## Pull-in of a softened accelerometer: parameters from two trip points

**Device and conventions.** An SOI proof mass $m$ on a linear spring $k$ sits midway between two fixed electrodes. Each has overlap area $A$ and rest gap $d$. The mass is grounded and both electrodes are held at the same bias $V$. Displacement is $x=ud$, and $a\ge 0$ is the inertial force per unit mass along $+x$.

Premises: rigid parallel plates, no fringing field, permittivity $\varepsilon_0$, no mechanical stop before pull-in, acceleration raised quasi-statically.

**Data** (made for this exercise and rounded as readings are; errors are independent relative standard errors).

| Quantity | Value | Error |
|---|---|---|
| Pull-in acceleration $a_1$ at $V_1=$ 2.4 V | 22.1 m/s² | 1 % |
| Pull-in acceleration $a_2$ at $V_2=$ 2.8 V | 4.36 m/s² | 1 % |
| Natural frequency $f_0$ at zero bias | 2000 Hz | 0.1 % |
| Area $A$ per side | 0.2 mm² | 2 % |

The biases are taken as error-free.

**Task.** Find the zero-acceleration pull-in voltage $V_p$, then $d$, $k$ and $m$, with their errors.

### Forward model

At fixed bias the force is the $x$-derivative of the co-energy:

$$F_e=\frac{\varepsilon_0AV^2}{2}\left[\frac1{(d-x)^2}-\frac1{(d+x)^2}\right]=\frac{2\varepsilon_0AV^2\,d\,x}{(d^2-x^2)^2}.$$

Define $V_p^2=kd^3/(2\varepsilon_0A)$, $v=V^2/V_p^2$ and $a_0=kd/m$. Force balance $ma+F_e=kx$ becomes

$$\frac{a}{a_0}=g(u)=u-\frac{vu}{(1-u^2)^2},\qquad g'(u)=1-\frac{v(1+3u^2)}{(1-u^2)^3}.$$

For $0<v<1$, $g'(0)=1-v>0$, and $g'$ falls steadily on $0<u<1$. Equilibrium is therefore lost at the single zero of $g'$:

$$(1-u^2)^3=v(1+3u^2).$$

Eliminating $v$ from $g$ gives the pull-in acceleration

$$\frac{a_{\rm pi}}{a_0}=G=\frac{4u^3}{1+3u^2}.$$

With $y=1-u^2$ the condition is $y^3+3vy-4v=0$. Setting $y=2\sqrt v\,\sinh\theta$ turns it into $\sinh3\theta=2/\sqrt v$, so

$$u^2=1-\frac{2V}{V_p}\sinh\!\left[\frac13\,\mathrm{arsinh}\frac{2V_p}{V}\right].$$

As $v\to1$, $u^2\to(1-v)/6$ and

$$a_{\rm pi}\to\frac{kd}{m}\,\frac{2}{3\sqrt6}\,(1-v)^{3/2}.$$

### Sensitivity

Since $g'=0$ at pull-in, $dG/dv=\partial g/\partial v=-u/(1-u^2)^2$. Hence

$$\frac{d\ln G}{d\ln v}=-\frac{1-u^2}{4u^2}.$$

With $q_i=(1-u_i^2)/(2u_i^2)$ and $V_i$ fixed,

$$\delta\ln a_i=\delta\ln a_0+q_i\,\delta\ln V_p .$$

### Inversion

The ratio $a_1/a_2=G_1/G_2$ contains one unknown, $V_p$. Because $V_1<V_2$, $u_1>u_2$ and $q_1<q_2$. The ratio thus decreases with $V_p$, from infinity at $V_p\to V_2$ to 1 at $V_p\to\infty$. Any measured ratio above 1 has one solution.

1. The root is $V_p=$ 3.006 V, with $u_1=$ 0.278 and $u_2=$ 0.155.
2. $a_0=a_1/G_1=$ 317 m/s².
3. $\omega_0^2=(2\pi f_0)^2=k/m$, so $d=a_0/\omega_0^2$.
4. $k=2\varepsilon_0AV_p^2/d^3$ and $m=k/\omega_0^2$.

### Errors

Let $\Delta=q_2-q_1=$ 14.5. Solving the two linear relations to first order:

$$\delta\ln V_p=\frac{\delta\ln a_2-\delta\ln a_1}{\Delta},\qquad \delta\ln a_0=\frac{q_2\,\delta\ln a_1-q_1\,\delta\ln a_2}{\Delta}.$$

Then $\delta\ln d=\delta\ln a_0-2\,\delta\ln f_0$. Substitution before squaring keeps the correlation between $V_p$ and $d$:

$$\delta\ln k=\delta\ln A+6\,\delta\ln f_0-\frac{2+3q_2}{\Delta}\,\delta\ln a_1+\frac{2+3q_1}{\Delta}\,\delta\ln a_2 .$$

For $m$ the coefficient of $\delta\ln f_0$ is 4 and the others are unchanged. Independent terms add in quadrature.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $V_p$ | 3.006 V | 0.098 % |
| $d$ | 2.01 µm | 1.5 % |
| $k$ | 3.97 N/m | 5.0 % |
| $m$ | 2.51 × 10⁻⁸ kg | 5.0 % |

The largest term in the error of $k$ comes from $a_1$, with coefficient −4.37. As $V_1\to V_2$, $\Delta\to0$ and the $a_i$ terms diverge.

### Limiting law as a shortcut

The $3/2$ law makes $a^{2/3}$ linear in $V^2$. With $\rho=(a_1/a_2)^{2/3}$,

$$V_p^2\approx\frac{\rho V_2^2-V_1^2}{\rho-1}.$$

This gives $V_p=$ 2.984 V and $a_0=$ 387 m/s². Relative to the full inversion the shifts are −0.71 % and 22 %. Both exceed the propagated standard errors, so these data require the full condition.

Bias $V$ is varied in the plot of pull-in acceleration, with $V_p$ and $a_0$ held at 3.006 V and 317 m/s² for the full condition, and at 2.984 V and 387 m/s² for the $3/2$ law. Both curves pass through the two trip points, but below $V_1$ the $3/2$ law falls increasingly short of the full condition as the bias is lowered.

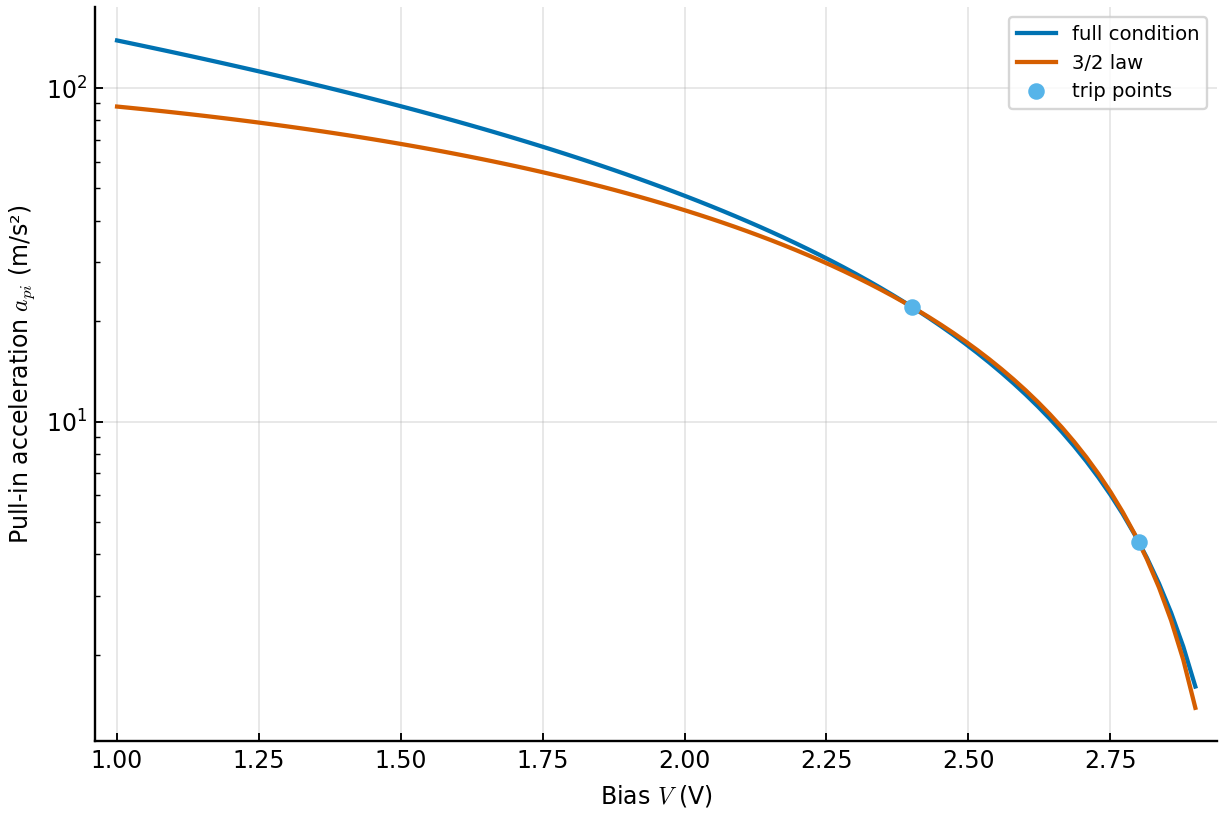

### Cost of softening

Linearising $g$ gives the small-signal response $x/a=m/[k(1-v)]$. At $V_2$ the sensitivity is 7.57 times its zero-bias value, while pull-in occurs at $a_2/a_0=$ 0.0138. Near $v=1$, the sustainable acceleration scales as the sensitivity gain to the power $-3/2$.